\section*{Depletion-mode organic electrochemical transistor: limits and scaling of the steady current}

\subsection*{Premises and conventions}

A p-type film of width $W$, thickness $d$ and length $L$ joins a source at $x=0$ to a drain at $x=L$. An electrolyte penetrates the film. The source is the zero of voltage, and $I_D$ is positive when conventional current enters the drain terminal. The voltage $V(x)$ is the electrochemical potential of the holes divided by the elementary charge, so that its gradient drives drift and diffusion together. The premises are:
\begin{enumerate}
\item The current flows along $x$ and is uniform over the cross-section; the hole mobility $\mu$ is constant.
\item In the steady state no ionic or electrochemical reaction current flows, and the electrolyte is everywhere at the gate voltage $V_G$.
\item The mobile hole charge per volume is $\rho=\rho_0-C^*(V_G-V)$ while this is positive, and zero otherwise. Here $\rho_0$ is the charge density at $V_G=V$, and $C^*$ is a constant capacitance per volume.
\item $0\le V_G<V_T$ and $V_D\le 0$, with the threshold voltage $V_T=\rho_0/C^*$.
\end{enumerate}
Since $V\le 0$ in the channel, the last premise gives $\rho\le\rho_0$: the gate depletes the film. The text uses the positive quantities
\begin{equation}
U=V_T-V_G,\qquad v=-V_D,\qquad i=-I_D,\qquad K=\frac{Wd\,\mu C^*}{L}.
\end{equation}
The contacts are ideal until a contact resistance is introduced.

\subsection*{Results for ideal contacts}

For $V_G-V_T<V_D<0$ the steady current is
\begin{equation}
I_D=\frac{Wd}{L}\,\mu C^*\left(V_T-V_G+\frac{V_D}{2}\right)V_D .
\label{law}
\end{equation}
For $V_D\le V_G-V_T$ its magnitude is $Wd\,\mu C^*(V_T-V_G)^2/(2L)$. Both branches form one scaling law,
\begin{equation}
i=KU^2f(u),\qquad u=\frac{v}{U},\qquad
f(u)=\left\{\begin{array}{ll}u-u^2/2, & 0\le u\le 1,\\ 1/2, & u\ge 1.\end{array}\right.
\label{scaling}
\end{equation}
If $U$ and $v$ are both multiplied by $\lambda$, the current is multiplied by $\lambda^2$. The transconductance is $\partial I_D/\partial V_G=K\min(U,v)$.

The limits in the voltages are as follows.

\begin{tabular}{lll}
Regime & Current $i$ & Leading correction factor\\
\hline
$v\ll U$ & $KUv$ & $1-v/(2U)$\\
$v$ just below $U$ & $KU^2/2$ & $1-(1-v/U)^2$\\
$v\ge U$ & $KU^2/2$ & $1$\\
$V_G\to 0$, $v<V_T$ & $Kv(V_T-v/2)$ & $1-V_G/(V_T-v/2)$\\
$V_G\to V_T$, fixed $v>0$ & $KU^2/2$ & $1$
\end{tabular}

The linear and saturated asymptotes in $v$ meet at $v=U/2$, where the current is $3/4$ of its saturated value. Saturation begins at $v=U$. At fixed $v<V_T$, the gate voltage that separates the two branches is $V_G=V_T-v$.

The capacitance plays two parts. At fixed $V_T$ the current is proportional to $C^*$. At fixed $\rho_0$ the threshold moves with $C^*$, and two crossovers appear for $V_G>0$:
\begin{equation}
C_1=\frac{\rho_0}{V_G+v},\qquad C_2=\frac{\rho_0}{V_G}.
\label{caps}
\end{equation}
The current is
\begin{equation}
i=\frac{Wd\mu}{L}\left\{\begin{array}{ll}
\rho_0v\left[1-C^*(V_G+v/2)/\rho_0\right], & C^*\le C_1,\\[2pt]
(\rho_0-C^*V_G)^2/(2C^*), & C_1\le C^*\le C_2,\\[2pt]
0, & C^*\ge C_2.
\end{array}\right.
\label{icap}
\end{equation}
For small $C^*$ the film is a resistor of conductivity $\mu\rho_0$, and the bracket holds its leading correction. Near cut-off, with $\delta=1-C^*/C_2$, the current is $Wd\mu\rho_0V_G\,\delta^2(1+\delta+\dots)/(2L)$. At $V_G=0$ the cut-off moves to infinity, and the saturated current falls as $1/C^*$. For the doping charge at fixed $C^*$ the same boundaries read $\rho_0=C^*V_G$ (cut-off) and $\rho_0=C^*(V_G+v)$ (end of saturation). For large $\rho_0$ the current grows linearly in $\rho_0$, with relative correction $-C^*(V_G+v/2)/\rho_0$.

\subsection*{Results with contact resistance}

With ideal contacts, $W$, $d$, $\mu$ and $1/L$ enter as pure powers at fixed voltages, so they have no crossover. Equal ohmic resistances $R=r/W$ at source and drain supply one. The width-normalised resistance $r$ is taken as independent of $d$, $\mu$, $C^*$ and $L$. Define
\begin{equation}
b=r\,d\,\mu C^*,\qquad s=\frac{bU}{L}=KUR,\qquad z=\frac{b(2U-v)}{L}.
\end{equation}
Here $b$ is a length per volt. In the unsaturated state
\begin{equation}
i=\frac{Kv(U-v/2)}{1+z}=\frac{v}{2R}\,\frac{z}{1+z},
\label{unsat}
\end{equation}
and in the saturated state
\begin{equation}
i=\frac{U}{R}\,y(s),\qquad y(s)=\frac{1+s-\sqrt{1+2s}}{s}.
\label{sat}
\end{equation}
The state is unsaturated at every $L$ if $v\le U$, and saturated at every $L$ if $v\ge 2U$. For $U<v<2U$ it is saturated for $L\ge L_b$ and unsaturated for $L<L_b$, with
\begin{equation}
L_b=\frac{b\,(2U-v)^2}{2(v-U)} .
\label{lb}
\end{equation}
The leading corrections in the channel length are these.

\begin{tabular}{lll}
Drain voltage & Long channel & Short channel\\
\hline
$v\le U$ & $Kv(U-v/2)(1-z)$ & $(v/2R)(1-1/z)$\\
$U<v<2U$ & $(KU^2/2)(1-s)$ & $(v/2R)(1-1/z)$\\
$v\ge 2U$ & $(KU^2/2)(1-s)$ & $(U/R)(1-\sqrt{2/s})$
\end{tabular}

The long-channel and short-channel asymptotes meet at
\begin{equation}
L_\times=b\left\{\begin{array}{ll}2U-v, & v\le U,\\ U^2/v, & U\le v\le 2U,\\ U/2, & v\ge 2U.\end{array}\right.
\label{lx}
\end{equation}
This length is continuous in $v$. At fixed voltages, $s$ and $z$ depend on the product $rd\mu C^*/L$. The crossovers in the other parameters are therefore
\begin{equation}
\frac{d_\times}{d}=\frac{\mu_\times}{\mu}=\frac{C^*_\times}{C^*}=\frac{r_\times}{r}=\frac{L}{L_\times},
\label{others}
\end{equation}
each with the remaining parameters held, and with $V_T$ held when $C^*$ varies. Far below its crossover, each of $d$, $\mu$ and $C^*$ raises the current in proportion; far above it, the current tends to a contact-limited value. The width cancels from $s$ and $z$, so $i\propto W$ at every $W$.

\subsection*{Numbers for a printed switch}

A model switch has a printed PEDOT:PSS channel and a polyelectrolyte as its gate medium. Its dimensions are $W=$ 0.2 mm, $L=$ 0.2 mm and $d=$ 200 nm. The assumed parameters are $\mu=$ 1 cm$^2$\,V$^{-1}$\,s$^{-1}$, $C^*=$ 40 F\,cm$^{-3}$, $V_T=$ 0.8 V and $r=$ 10 $\Omega$\,cm. The following values are those of the model.

They give $K=$ 0.800 mA\,V$^{-2}$, $R=$ 500 $\Omega$ and $\rho_0=$ 32 C\,cm$^{-3}$. The drain is held at $v=$ 0.3 V. The switch conducts at $V_G=0$ and is throttled at $V_G=$ 0.6 V.

\begin{tabular}{lll}
Quantity & Conducting & Throttled\\
\hline
$U$ (V) & 0.800 & 0.200\\
$u=v/U$ & 0.375 & 1.50\\
$i$, ideal contacts ($\mu$A) & 156 & 16\\
$i$, with contacts ($\mu$A) & 103 & 14.8\\
$L_\times$ ($\mu$m) & 104 & 10.7\\
$C_1$ (F\,cm$^{-3}$) & 107 & 35.6
\end{tabular}

The conducting state is unsaturated and the throttled state is saturated; the gate voltage between the two ideal branches is 0.500 V. The linear estimate $KUv$ for the conducting state needs a correction of $-$18.8 percent. In the throttled state, $C_2=$ 53.3 F\,cm$^{-3}$ at the same $\rho_0$, so the chosen capacitance lies between $C_1$ and $C_2$.

Contacts lower the ratio of the two currents from 9.75 to 6.92, because they take a larger fraction from the conducting state. In that state $z=$ 0.520. Its crossover thickness is 385 nm and its crossover mobility is 1.92 cm$^2$\,V$^{-1}$\,s$^{-1}$. To retain at least $9/10$ of the ideal conducting current, equation (\ref{unsat}) requires $z\le 1/9$, hence $L\ge 9L_\times=$ 936 $\mu$m. The throttled state would leave saturation below $L_b=$ 4 $\mu$m.

\subsection*{Proof of the current law}

The conductivity is $\mu\rho$, and the current density along $+x$ is $-\mu\rho\,dV/dx$. Current that enters at the drain flows along $-x$, so
\begin{equation}
I_D=Wd\,\mu C^*(U+V)\frac{dV}{dx}
\end{equation}
where the film conducts. In the steady state $I_D$ does not depend on $x$. Integration from $x=0$, $V=0$ to $x=L$, $V=V_D$ gives
\begin{equation}
I_DL=Wd\,\mu C^*\int_0^{V_D}(U+V)\,dV
=Wd\,\mu C^*\left(UV_D+\frac{V_D^2}{2}\right),
\end{equation}
which is equation (\ref{law}). The charge at the drain end is positive if $U+V_D>0$, which is the stated range.

For $v>U$, add a small uniform conductivity $\epsilon$ to the film. With $t=-V$,
\begin{equation}
iL=Wd\left[\mu C^*\int_0^{v}\max(U-t,0)\,dt+\epsilon v\right]
=Wd\left[\frac{\mu C^*U^2}{2}+\epsilon v\right].
\end{equation}
The limit $\epsilon\to 0$ is the saturated current. Differentiation of the two branches with respect to $V_G$ gives $-KV_D=Kv$ and $KU$, which proves the transconductance.

\subsection*{Dimensional analysis}

By the charge law, $V_T$ and $V_G$ enter through $U$. The eight quantities $i,W,d,L,\mu,C^*,U,v$ involve four independent dimensions: length, time, current and voltage. In this order, the exponents of $L,\mu,C^*,U$ are
\begin{equation}
(1,0,0,0),\quad(2,-1,0,-1),\quad(-3,1,1,-1),\quad(0,0,0,1).
\end{equation}
Their determinant is $-1$, so these four quantities are dimensionally independent. Four groups remain, and
\begin{equation}
\frac{i}{\mu C^*LU^2}=F\left(\frac{W}{L},\frac{d}{L},\frac{v}{U}\right).
\end{equation}
A uniform cross-section consists of parallel filaments whose currents add, so $i\propto Wd$. Therefore $F=(Wd/L^2)f(v/U)$, which yields $i=KU^2f(u)$ and the factor $1/L$. Dimensions leave $f$ open; the integration above fixes it as in equation (\ref{scaling}). Contact resistance adds one quantity, $r$, and one group, $s$.

\subsection*{Proof of the ideal limits}

For $u\le 1$, $f=u(1-u/2)$ and $2f=1-(1-u)^2$. These forms give the first two corrections of the voltage table. At $u=1/2$, $f=3/8$, which is $3/4$ of the plateau. With $U=V_T-V_G$ the unsaturated current is
\begin{equation}
Kv\left(V_T-\frac v2-V_G\right),
\end{equation}
which gives the correction for small $V_G$. As $V_G\to V_T$ at fixed $v$, $U$ falls below $v$ and the saturated branch applies.

For the capacitance, substitute $C^*U=\rho_0-C^*V_G$. The unsaturated branch becomes the first line of equation (\ref{icap}), and the saturated one becomes $(C^*U)^2/(2C^*)$, its second line. The boundary $U=v$ means $\rho_0=C^*(V_G+v)$, and $U=0$ means $\rho_0=C^*V_G$; these are $C_1$ and $C_2$. Near $C_2$, $\rho_0-C^*V_G=\rho_0\delta$ and $C^*=\rho_0(1-\delta)/V_G$. The second line then contains $\rho_0V_G\delta^2/[2(1-\delta)]$, whose expansion is the stated one.

\subsection*{Proof of the contact results}

The current $i$ lowers the source end of the channel to $V(0)=-iR$ and raises the drain end to $V(L)=-v+iR$. Hence
\begin{equation}
i=K\int_{iR}^{\,v-iR}\max(U-t,0)\,dt .
\label{self}
\end{equation}
If $v-iR\le U$, the integral equals $(v-2iR)(U-v/2)$, because the mean of its two limits is $v/2$. The resulting equation is linear in $i$. Since $2KR(U-v/2)=z$, its solution is equation (\ref{unsat}). The expansions of $1/(1+z)$ for small $z$ and of $z/(1+z)$ for large $z$ give the unsaturated corrections.

If $v-iR\ge U$, the upper limit becomes $U$ and $i=K(U-iR)^2/2$. With $y=iR/U$,
\begin{equation}
y=\frac s2(1-y)^2,\qquad\mbox{or}\qquad sy^2-2(1+s)y+s=0.
\end{equation}
The product of the roots is 1. The root below 1 keeps the source end conducting and is equation (\ref{sat}). For small $s$ it is $(s/2)(1-s+\dots)$; for large $s$ it is $1-\sqrt{2/s}+\dots$.

Saturation requires $y\le u-1$. Since $y<1$, this holds at every $L$ for $u\ge 2$, and since $y>0$, it fails for $u\le 1$. Between these limits the boundary is $y=u-1$. The relation $s=2y/(1-y)^2$ increases with $y$ and gives the boundary value $s_b=2(u-1)/(2-u)^2$. Then $L_b=bU/s_b$ is equation (\ref{lb}), and a longer channel has smaller $s$ and stays saturated. At $L_b$ equation (\ref{unsat}) also gives $iR=v-U$, so the two branches join.

Finally, equate the asymptotes. For $v\le U$, $Kv(U-v/2)=v/(2R)$ gives $z=1$. For $U\le v\le 2U$, $KU^2/2=v/(2R)$ gives $L=bU^2/v$. For $v\ge 2U$, $KU^2/2=U/R$ gives $s=2$. These are the three lines of equation (\ref{lx}), and the proportionality of $b$ to $r$, $d$, $\mu$ and $C^*$ gives equation (\ref{others}).

How gradually does the current pass from one asymptote to the other? The plot shows $i$ against $L$ for the conducting state of the model switch, at $V_G=0$ and $v=$ 0.3 V, with $W$, $d$, $\mu$, $C^*$, $V_T$ and $r$ held at the values given above. The curve with contacts bends smoothly from the contact limit to the ideal $1/L$ law, and at $L_\times=$ 104 $\mu$m it lies at half the current at which the asymptotes meet.

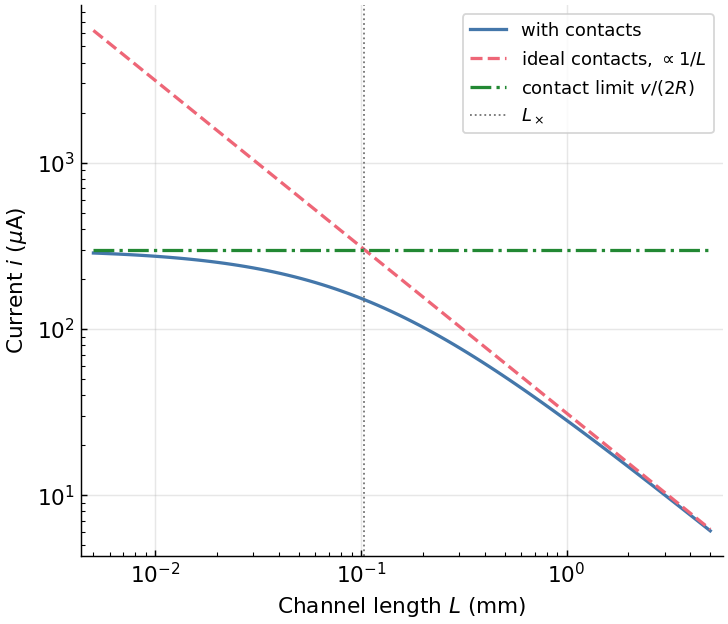

